# Hyperfine populations and the Regge symmetries of the 3j symbol

## Model and readings

I want to recover the quantum numbers of an atom from the way one prepared state divides among its hyperfine levels. I treat a model atom in place of $^{133}$Cs, and no property of the real isotope enters. The model has a nuclear angular momentum $\mathbf I$ and an electronic angular momentum $\mathbf J$, in units of $\hbar$, with sum $\mathbf F=\mathbf I+\mathbf J$. I let each of $I$ and $J$ be integer or half-odd, so that the same model covers two coupled rotors with integer angular momenta.

The atom is prepared in a single product state $|I\,m_I\rangle|J\,m_J\rangle$, and $F$ is then measured. With $M=m_I+m_J$, the probability of the level $F$ is

$$P_F=\langle I\,m_I\,J\,m_J|F\,M\rangle^2. \tag{1}$$

The detector returns $s_F=GP_F+\varepsilon_F$. The gain $G$ is common to all levels, and the errors $\varepsilon_F$ are independent and Gaussian, with zero mean and standard deviation $\sigma=4$ detector units. The following readings are made for the exercise and rounded to whole units.

| $F$ | 2 | 3 | 4 | 5 |
|---|---|---|---|---|
| $s_F$ | 1375 | 3 | 1326 | 1159 |

I take it as part of the data that $F_{\min}=2$ and $F_{\max}=5$ are the lowest and highest populated levels. A separate reading, also made for the exercise, gives $J_z=-0.47\pm0.06$ in the prepared state.

The unknowns are $I$, $J$, $m_I$, $m_J$ and $G$. I keep the $J_z$ reading aside until I know what the four signals determine by themselves. For that I need changes of the quantum numbers that leave (1) unchanged.

## The magic square

I use Condon–Shortley phases: the ladder operators have non-negative matrix elements, the coupling coefficients are real, and $\langle j_1\,j_1\,j_2\,(j_3-j_1)|j_3\,j_3\rangle>0$. The 3j symbol is

$$\begin{pmatrix}j_1&j_2&j_3\\m_1&m_2&m_3\end{pmatrix}=\frac{(-1)^{j_1-j_2-m_3}}{\sqrt{2j_3+1}}\langle j_1\,m_1\,j_2\,m_2|j_3\,{-m_3}\rangle. \tag{2}$$

With $K=j_1+j_2+j_3$ and $k_i=K-2j_i$, I arrange its arguments as

$$R=\begin{bmatrix}k_1&k_2&k_3\\j_1+m_1&j_2+m_2&j_3+m_3\\j_1-m_1&j_2-m_2&j_3-m_3\end{bmatrix}. \tag{3}$$

The triangle rule and the allowed ranges of the $m_i$ make all nine entries non-negative integers. Each column sums to $K$, and since $m_1+m_2+m_3=0$, so does each row. Conversely, a square of non-negative integers with all these sums equal to $K$ defines one symbol, through $2j_i=R_{2i}+R_{3i}$ and $2m_i=R_{2i}-R_{3i}$. I write $[R]$ for the value of that symbol.

## The generating function

I represent $|j_i\,m_i\rangle$ by a monomial in two complex variables,

$$e_{j_im_i}=\frac{\xi_i^{\,j_i+m_i}\,\eta_i^{\,j_i-m_i}}{\sqrt{(j_i+m_i)!\,(j_i-m_i)!}}.$$

These monomials are orthonormal when each variable $z$ is integrated with the weight $e^{-|z|^2}d^2z/\pi$. The ladder operators $\xi_i\,\partial/\partial\eta_i$ and $\eta_i\,\partial/\partial\xi_i$ have the Condon–Shortley matrix elements on them.

A rotation acts on every pair $(\xi_i,\eta_i)$ by the same matrix of determinant 1, so the brackets $[il]=\xi_i\eta_l-\xi_l\eta_i$ are invariant. Hence so is

$$\Phi_k=[23]^{k_1}[31]^{k_2}[12]^{k_3}.$$

Its degree in the first pair is $k_2+k_3=2j_1$, and its degrees in the other two are $2j_2$ and $2j_3$. By the Clebsch–Gordan series, the product of three multiplets obeying the triangle rule contains one invariant, whose normalised components are the 3j symbols. Therefore

$$\Phi_k=\nu_k\sum_{m_1m_2m_3}[R]\;e_{j_1m_1}e_{j_2m_2}e_{j_3m_3} \tag{4}$$

with a real constant $\nu_k$.

To find the sign of $\nu_k$ I put $\eta_1=\xi_3=0$, which selects $m_1=j_1$ and $m_3=-j_3$. The three brackets become $\xi_2\eta_3$, $-\xi_1\eta_3$ and $\xi_1\eta_2$, so the surviving monomial has the sign $(-1)^{k_2}$. By (2) the corresponding symbol has the sign $(-1)^{j_1-j_2+j_3}=(-1)^{k_2}$. Thus $\nu_k>0$.

To find its size I form the $3\times3$ matrix $u$ whose rows are the vectors $\mathbf t=(t_1,t_2,t_3)$, $\boldsymbol\xi$ and $\boldsymbol\eta$. Then

$$\det u=t_1[23]+t_2[31]+t_3[12]=\boldsymbol\eta\cdot(\mathbf t\times\boldsymbol\xi),$$

and the multinomial theorem gives

$$(\det u)^K=K!\sum_{k_1+k_2+k_3=K}\frac{t_1^{k_1}t_2^{k_2}t_3^{k_3}}{k_1!\,k_2!\,k_3!}\,\Phi_k. \tag{5}$$

I now compute the squared norm of $e^{\det u}$ in two ways, for real $\mathbf t$ with $|\mathbf t|<1$. The integral over $\boldsymbol\eta$ gives $\exp(|\mathbf t\times\boldsymbol\xi|^2)$. In the remaining integral, the component of $\boldsymbol\xi$ along $\mathbf t$ contributes 1, and each of the two transverse components contributes $1/(1-|\mathbf t|^2)$. On the other hand, different $\Phi_k$ have different degrees and are orthogonal, so (5) turns the squared norm into a sum of squares:

$$\sum_k\nu_k^2\prod_i\frac{t_i^{2k_i}}{(k_i!)^2}=\frac1{(1-|\mathbf t|^2)^2}=\sum_K(K+1)\,|\mathbf t|^{2K}.$$

The coefficient of $\prod_i t_i^{2k_i}$ on the right is $(K+1)!/(k_1!\,k_2!\,k_3!)$, so

$$\nu_k^2=(K+1)!\;k_1!\,k_2!\,k_3!. \tag{6}$$

Inserting (4) and (6) into (5) leaves one factor $1/\sqrt{k_i!}$ with each $t_i^{k_i}$, which puts the first row on the same footing as the other two:

$$(\det u)^K=K!\,\sqrt{(K+1)!}\;\sum_R\,[R]\prod_{r,i=1}^{3}\frac{u_{ri}^{R_{ri}}}{\sqrt{R_{ri}!}}. \tag{7}$$

The sum runs over all squares with line sum $K$. Both sides are polynomials, so (7) holds for arbitrary $u$.

Transposing $u$ leaves the left side unchanged. On the right it gives the monomial of $R$ the exponents of $R^{\mathsf T}$, and both squares have the same product of factorials. Comparing coefficients, I get $[R^{\mathsf T}]=[R]$. Exchanging two rows or two columns of $u$ multiplies the left side by $(-1)^K$, so the same exchange in $R$ multiplies $[R]$ by $(-1)^K$. Cyclic permutations are even and leave $[R]$ unchanged. Row permutations, column permutations and transposition together make $3!\cdot3!\cdot2=72$ operations, the **Regge symmetries**.

## Eight states with the same populations

I put $L=I+J$ and $\Delta=I-J$, and order the columns cyclically as $(F,I,J)$, with projections $(-M,m_I,m_J)$. Then $K=L+F$, and

$$R=\begin{bmatrix}L-F&F-\Delta&F+\Delta\\F-M&I+m_I&J+m_J\\F+M&I-m_I&J-m_J\end{bmatrix},\qquad \langle I\,m_I\,J\,m_J|F\,M\rangle=(-1)^{\Delta+M}\sqrt{2F+1}\,[R]. \tag{8}$$

Since $F=(K-R_{11})/2$, an operation that leaves the upper left corner in place preserves $F$. There are eight such operations, generated by three:

- Exchanging the last two rows reverses all projections, so $M\to-M$.
- Exchanging the last two columns swaps $(I,m_I)$ with $(J,m_J)$, so $\Delta\to-\Delta$.
- Transposition interchanges $M$ and $\Delta$.

I read the quantum numbers of the transposed square from its last two rows:

$$l_1=\frac{L+M}2,\quad l_2=\frac{L-M}2,\quad \mu_1=\frac{\Delta+m_I-m_J}2,\quad \mu_2=\frac{\Delta-m_I+m_J}2. \tag{9}$$

The phase in (8) is symmetric in $\Delta$ and $M$, so the coupling coefficients agree in sign as well as size:

$$\langle I\,m_I\,J\,m_J|F\,M\rangle=\langle l_1\,\mu_1\,l_2\,\mu_2|F\,\Delta\rangle. \tag{10}$$

If $I$ and $J$ are half-odd and $L+M$ is even, $l_1$ and $l_2$ are integers. Equation (10) then equates a hyperfine coefficient with a coefficient for two rotors.

None of the eight maps of $(I,J,m_I,m_J)$ depends on $F$, and their signs drop out of (1). All eight images of a state therefore give the same set of $P_F$. The signals cannot separate them, however small $\sigma$ is, and my task is to find one representative.

## Inverting the signals

### The ends of the range

The entries of (8) are non-negative for $\max(|M|,|\Delta|)\le F\le L$. At each end of this range one entry vanishes, and row and column exchanges can bring that zero to the position of $k_1$.

For $k_1=0$ the invariant is $\Phi_k=[31]^{k_2}[12]^{k_3}$. The powers of $\xi_2,\eta_2$ select one term of the binomial expansion of $[12]^{k_3}$, and those of $\xi_3,\eta_3$ select one term of $[31]^{k_2}$. No cancellation can occur, so a square with a zero entry has $[R]\ne0$. Both end levels are thus populated:

$$F_{\max}=L,\qquad F_{\min}=\max(|M|,|\Delta|).$$

The eight operations interchange $M$ and $\Delta$ and change their signs independently, so every solution has an image with $\Delta=F_{\min}$. I take this image as the representative. Its two angular momenta are

$$j_A=\frac{F_{\max}+F_{\min}}2=\frac72,\qquad j_B=\frac{F_{\max}-F_{\min}}2=\frac32.$$

I call its projections $p$ and $q$. Both are half-odd, and the row exchange lets me choose $p>0$.

### Two moments

I abbreviate $X=j_A(j_A+1)$, $Y=j_B(j_B+1)$ and $x_F=F(F+1)$. On the product state $|p,q\rangle$ I apply

$$\mathbf F^2=X+Y+2j_{Az}j_{Bz}+j_{A+}j_{B-}+j_{A-}j_{B+}.$$

The first three terms reproduce the state and give the mean $E$ of $x_F$. The last two produce orthogonal states with squared amplitudes $(X-p^2-p)(Y-q^2+q)$ and $(X-p^2+p)(Y-q^2-q)$, whose sum is the variance $V$. Hence

$$E=X+Y+2pq,\qquad V=2(X-p^2)(Y-q^2)-2pq. \tag{11}$$

I solve (11) with $p$ and $q$ treated as real numbers, so that their closeness to half-odd values tests the model. The mean gives the product $C=pq$, and the variance then gives $W=Yp^2+Xq^2$:

$$C=\frac{E-X-Y}2,\qquad W=XY+C^2-C-\frac V2.$$

The numbers $Yp^2$ and $Xq^2$ have the sum $W$ and the product $XYC^2$. With $D=Yp^2-Xq^2$ for their difference,

$$D=\pm\sqrt{W^2-4XYC^2},\qquad p=\sqrt{\frac{W+D}{2Y}},\qquad q=\frac Cp. \tag{12}$$

From the data I estimate the moments by

$$S=\sum_Fs_F,\qquad E=\frac1S\sum_Fx_Fs_F,\qquad V=\frac1S\sum_F(x_F-E)^2s_F,$$

in which the gain cancels. I find $S=3863$, $E=18.011$ and $V=95.86$, and from these $C=-0.745$ and $W=12.43$. The branch $D>0$ gives $(p,q)=(1.518,\,-0.490)$. The branch $D<0$ gives $(p',q')=(1.005,\,-0.741)$.

## How the errors carry through

I work to first order in the changes $\delta s_F$ of the readings. Differentiating the estimates, including their denominator $S$, gives

$$\delta E=\frac1S\sum_F(x_F-E)\,\delta s_F,\qquad \delta V=\frac1S\sum_F\left[(x_F-E)^2-V\right]\delta s_F. \tag{13}$$

The shift of $E$ drops out of $\delta V$ because $\sum_F(x_F-E)s_F=0$. Adding the independent contributions in quadrature, I get $\sigma_E=0.019$ and $\sigma_V=0.13$.

Both moments come from the same readings, so I carry each $\delta s_F$ through to $p$ and $q$ before squaring. Varying (11) gives

$$\delta E=2q\,\delta p+2p\,\delta q,\qquad \delta E+\delta V=-4p(Y-q^2)\,\delta p-4q(X-p^2)\,\delta q.$$

The determinant of this system is $8D$. For $D\ne0$ its solution is

$$\delta p=-\frac{2q(X-p^2)\,\delta E+p\,(\delta E+\delta V)}{4D},\qquad \delta q=\frac{2p(Y-q^2)\,\delta E+q\,(\delta E+\delta V)}{4D}. \tag{14}$$

Substituting (13) into (14) defines weights $g_F$ and $h_F$ through $\delta p=S^{-1}\sum_Fg_F\,\delta s_F$ and $\delta q=S^{-1}\sum_Fh_F\,\delta s_F$. On the branch $D>0$ they are:

| $F$ | 2 | 3 | 4 | 5 |
|---|---|---|---|---|
| $g_F$ | -11.00 | 1.06 | 8.38 | 3.46 |
| $h_F$ | -7.51 | -1.64 | 3.36 | 5.07 |

The reading at $F=2$ has the weight of largest magnitude in both rows. A common relative error, $\delta s_F\propto s_F$, makes both sums in (13) vanish and moves neither projection. For the independent errors, the standard deviations and the correlation coefficient are

$$\sigma_p=\frac\sigma S\sqrt{\sum_Fg_F^2},\qquad \sigma_q=\frac\sigma S\sqrt{\sum_Fh_F^2},\qquad \rho=\frac{\sum_Fg_Fh_F}{\sqrt{\sum_Fg_F^2\,\sum_Fh_F^2}}.$$

This gives

$$p=1.518\pm0.015,\qquad q=-0.490\pm0.010,\qquad \rho=0.90.$$

The estimates lie 1.2 and 0.9 standard deviations from $3/2$ and $-1/2$.

Changing the branch interchanges $Yp^2$ and $Xq^2$, so $p'=\sqrt{X/Y}\,|q|$ and $|q'|=\sqrt{Y/X}\,p$. The errors scale by the same factors, to 0.021 for $p'$ and 0.007 for $q'$. Each of these two estimates is more than twenty of its standard deviations from the nearest half-odd number, and I reject that branch.

To show the choice between the two branches of (12), I plot the variance (11) against $p$, with $j_A=7/2$, $j_B=3/2$ and the product $pq$ held at the measured $C=-0.745$. The curve has its maximum where $D=0$ and meets the observed $V=95.86$ once on each side. The crossing with $D>0$, at $p=1.518$, lies close to $3/2$, while the one with $D<0$, at $p'=1.005$, falls almost midway between the allowed values $1/2$ and $3/2$.

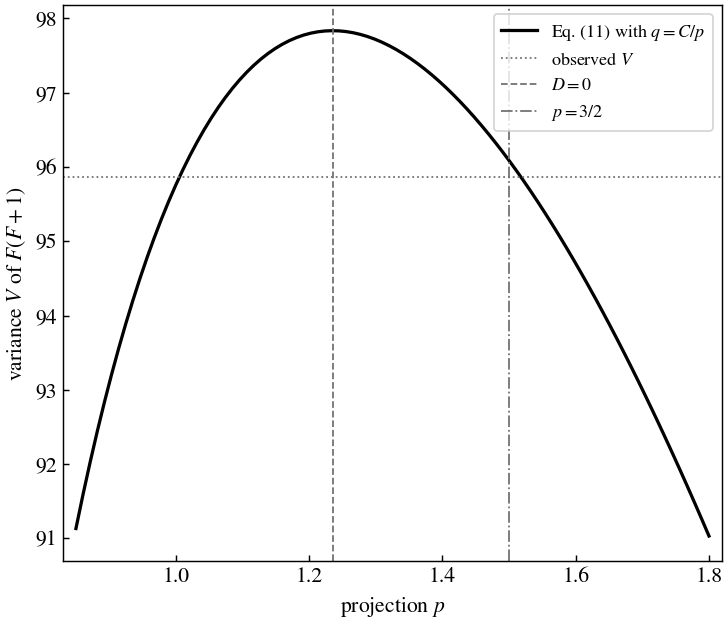

I can check the choice without linearising the square root in (12). The product of two half-odd numbers is an odd multiple of $1/4$, and $C=-0.745\pm0.009$, with $\sigma_C=\sigma_E/2$, selects $-3/4$. For $p>0$ this leaves $(3/2,-1/2)$ and $(1/2,-3/2)$, for which (11) gives $V=96.0$ and $V=48.0$. The observed $V=95.86\pm0.13$ selects the first pair.

## The hyperfine state and its rotational partner

The representative is $(j_A,j_B,p,q)=(7/2,\,3/2,\,3/2,\,-1/2)$, with $L=5$, $M=1$ and $\Delta=2$. Since $L+M$ is even, (9) gives integers: $(l_1,l_2,\mu_1,\mu_2)=(3,2,2,0)$.

With the $P_F$ now fixed, I minimise $\chi^2=\sum_F(s_F-GP_F)^2/\sigma^2$ over the gain. The minimum is linear in the readings, so its error follows directly:

$$G=\frac{\sum_Fs_FP_F}{\sum_FP_F^2}=3859.7,\qquad \sigma_G=\frac{\sigma}{\sqrt{\sum_FP_F^2}}=6.9.$$

The coefficients, which follow from (7) and (8), and the fitted signals are:

| $F$ | $\langle\frac72\,\frac32\,\frac32\,{-\frac12}\vert F\,1\rangle$ | $\langle3\,2\,2\,0\vert F\,2\rangle$ | $GP_F$ | $s_F$ |
|---|---|---|---|---|
| 2 | -0.5976 | -0.5976 | 1378.5 | 1375 |
| 3 | 0 | 0 | 0 | 3 |
| 4 | 0.5855 | 0.5855 | 1323.3 | 1326 |
| 5 | 0.5477 | 0.5477 | 1157.9 | 1159 |

The fit has $\chi^2=1.83$ for three degrees of freedom.

The rotational form accounts for the empty level $F=3$, which the triangle rule allows. There the coefficient is $\langle l\,\mu\,2\,0|l\,\mu\rangle$ with $l=3$ and $\mu=2$. By the Wigner–Eckart theorem its dependence on $\mu$ is that of the diagonal element of the rank-2 tensor component $3l_z^2-\mathbf l^2$, namely $3\mu^2-l(l+1)$. This vanishes for $l=3$, $\mu=2$, and (10) carries the zero over to the half-odd coefficient.

An operation that moves the corner gives a further integer form. For $F=2$ the square (8) has the rows $(3,0,4)$, $(1,5,1)$ and $(3,2,2)$, with $K=7$. Exchanging the first two rows brings the factor $(-1)^7$:

$$\begin{pmatrix}2&\frac72&\frac32\\-1&\frac32&-\frac12\end{pmatrix}=-\begin{pmatrix}3&1&3\\0&-1&1\end{pmatrix}=0.2673.$$

The population $P_2$ is therefore five times the square of a rank-1 symbol of a rotor with $l=3$.

## Choosing among the eight

Every solution has an image that is a representative, and the data leave one representative. The states that fit the four signals are thus its eight images, listed here with upper or lower signs taken together:

| $I$ | $J$ | $m_I$ | $m_J$ |
|---|---|---|---|
| $7/2$ | $3/2$ | $\pm3/2$ | $\mp1/2$ |
| $3/2$ | $7/2$ | $\mp1/2$ | $\pm3/2$ |
| $3$ | $2$ | $\pm2$ | $0$ |
| $2$ | $3$ | $0$ | $\pm2$ |

All eight have the same $G$ and the same $\chi^2$, so I now use the reading $J_z=-0.47\pm0.06$. It lies 0.5 standard deviations from $m_J=-1/2$, a value that occurs once among the eight. The next nearest value is $m_J=0$, belonging to the rotors of the third row, at 7.8 standard deviations.

On the premises of a single product state, a common gain, independent Gaussian errors and no population outside the stated range of $F$, the model atom has

$$I=\frac72,\qquad J=\frac32,\qquad m_I=\frac32,\qquad m_J=-\frac12,\qquad G=3859.7\pm6.9.$$